Rain driven by a steady wind falls into a narrow alley. If all the drops are alike, they share one slope: the faster they fall, the fewer strike each patch of wall for a given rainfall on open ground, but the deeper they reach before the opposite roof cuts them off. Ions fired down into a long trench, as in chip etching, face the same trade. Which of three energies brings most ions to the wall?

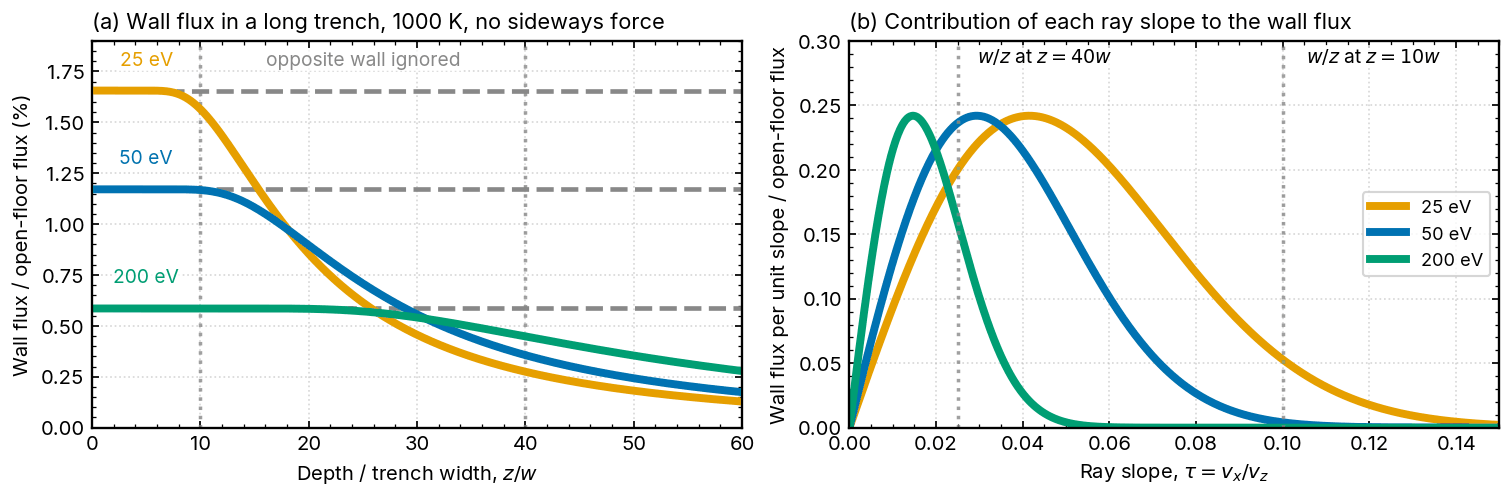

In panel (a), follow whichever solid curve is uppermost, from left to right. The lead changes hands twice, so each energy is the best supplier over some range of depth. The comparison is for equal ion flux on an open floor and counts only first hits.

**What carries over from the rain.** The ions also travel in straight lines. Slope here means sideways speed divided by downward speed, and only slopes below $w/z$ can reach depth $z$ in a trench of width $w$. Raising the energy from 50 to 200 eV doubles the downward speed while leaving the sideways motion unchanged, so every slope is halved. In panel (b) the peak moves from about 0.03 to 0.015 at the same height. The hump is half as wide, its area is halved, and so is the plateau in panel (a).

**What changes.** Steady rain would wet one wall evenly down to a sharp edge, with dry wall below. The ions' sideways motion is thermal, here at 1000 K, so it has no preferred side and many different speeds. Both walls are hit, and the sharp edge becomes a long decline. The most slanted rays are lost first, while the nearly vertical ones still arrive far down.

Panel (b) lets you calculate what survives. At $z=40w$, only the area to the left of the dotted line at 0.025 counts. For 25 eV that area is nearly a triangle, about 0.20 high at the line:

$$\tfrac12\times0.025\times0.20=0.0025=0.25\,\%.$$

Check this against the orange curve at depth 40 in panel (a). It lies slightly higher, because the hump bulges above the triangle's straight side. Now compare the green area left of the same line: the 200 eV hump has fitted most of itself into that narrow strip.

Very deep down, this reverses the energy rule completely. Near the mouth, four times the energy halves the wall flux; in the deep limit, it doubles it. At depth 60 the green curve is about 1.6 times as high as the blue one, still on its way to that factor of two.

So the choice depends on where the ions are wanted: 25 eV for the upper wall, 50 eV for a middle band whose ends you can read from the crossings, and 200 eV below it. This ranking assumes walls that exert no sideways pull; electric charge on them could change it.